Surface strain above a buried Ge pyramid: four changes

Question. A square-based Ge pyramid lies coherently in Si, its apex t = 20 nm below a flat, traction-free surface. How does the surface strain respond if (a) the spacer doubles, (b) the pyramid's height doubles, (c) Si dilutes the Ge, (d) the island's extent is included?

Premises. Island and matrix form one linear, isotropic half-space with Poisson ratio ν and no wetting layer. The misfit e is linear: the free island would be longer by the fraction e in each direction. Except in (d), its volume V is concentrated at its centroid, at depth d. Tension counts positive.

Where the field comes from. Apply a test force F at a surface point, reached from the island by the vector R. The Boussinesq–Cerruti solution gives the stress trace at the island, σ = (1+ν)F·R/(π|R|³). By Betti's reciprocal theorem, the surface displacement u caused by the island obeys F·u = eVσ. Hence

u = AR/|R|³, with A = (1+ν)eV/π.

At lateral distance r the radial component is uᵣ = Ar/(r²+d²)^(3/2), so the in-plane dilation is

S = ∂uᵣ/∂r + uᵣ/r = A(2d²−r²)/(r²+d²)^(5/2).

Why there is a compressed ring. The integral of S over a disc is 2πr·uᵣ, which vanishes as r → ∞: compression must balance tension. For e > 0 the surface is tensile within r = √2 d, with peak S₀ = 2·A/d³. Since ∂S/∂r = 3Ar(r²−4d²)/(r²+d²)^(7/2), it is most compressed at r = 2d, where S = −S₀/5^(5/2).

Reference model. The compiled Si values (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. The Voigt averages K = (C₁₁+2·C₁₂)/3 and G = (C₁₁−C₁₂+3·C₄₄)/5 give ν = (K/2 − G/3)/(K + G/3) = 0.218. Assume e = 0.04, base side b = 10 nm and height h = 1 nm. Then V = b²h/3 = 33.3 nm³ and d = t + 3h/4 = 20.75 nm. The model's peak is 116 ppm, and its minimum is −2.07 ppm at r = 41.5 nm.

(a) Double the spacer. A is unchanged and d nearly doubles, so expect a pattern nearly twice as wide and slightly more than one eighth as strong. With d = 40.75 nm the peak falls to 15.3 ppm, a factor 0.132. The former minimum now lies inside the tensile disc, and its strain reverses to +1.24 ppm.

(b) Double the height at fixed base and spacer. V doubles while the centroid sinks slightly, so expect a rise of less than twofold. With d = 21.5 nm the peak is 208 ppm, a factor 1.80.

(c) Halve the Ge fraction at fixed centroid. Assume e proportional to that fraction. The product eV then counts the Ge atoms, so intermixing that conserves them should change nothing. Halving e and doubling V indeed leaves 116 ppm. Replacing Ge by Si at fixed V instead halves the peak to 57.8 ppm. Neither change moves the ring.

A central tensile peak dwarfs the compressed ring in the point-source profiles S(r), plotted for the reference model and changes (a)–(c) at fixed b = 10 nm and ν = 0.218. Doubling the height or halving e at fixed V mainly rescales the profile, which still crosses zero at or near r = 29.3 nm. Only the doubled spacer widens it markedly, moving the crossing to 57.6 nm, beyond the reference minimum.

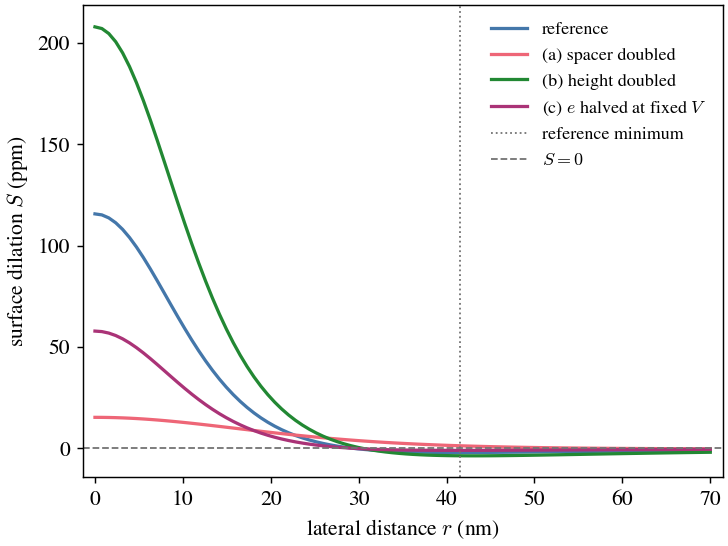

(d) Spread the point source into the flat pyramid. Material moves off axis, where it contributes less above the apex, so expect a lower peak. An element at lateral offset ρ and extra depth ζ from the centroid contributes, to second order, with the relative weight

1 − 3ζ/d + (6ζ² − 3ρ²)/d².

The pyramid's volume averages are ⟨ζ⟩ = 0, ⟨ζ²⟩ = 3h²/80 and ⟨ρ²⟩ = b²/10. Therefore

ΔS₀/S₀ ≈ (9h² − 12b²)/(40d²) = −6.9 %.

Integrating the point-source field over the whole pyramid gives −6.3 %, a peak of 108 ppm.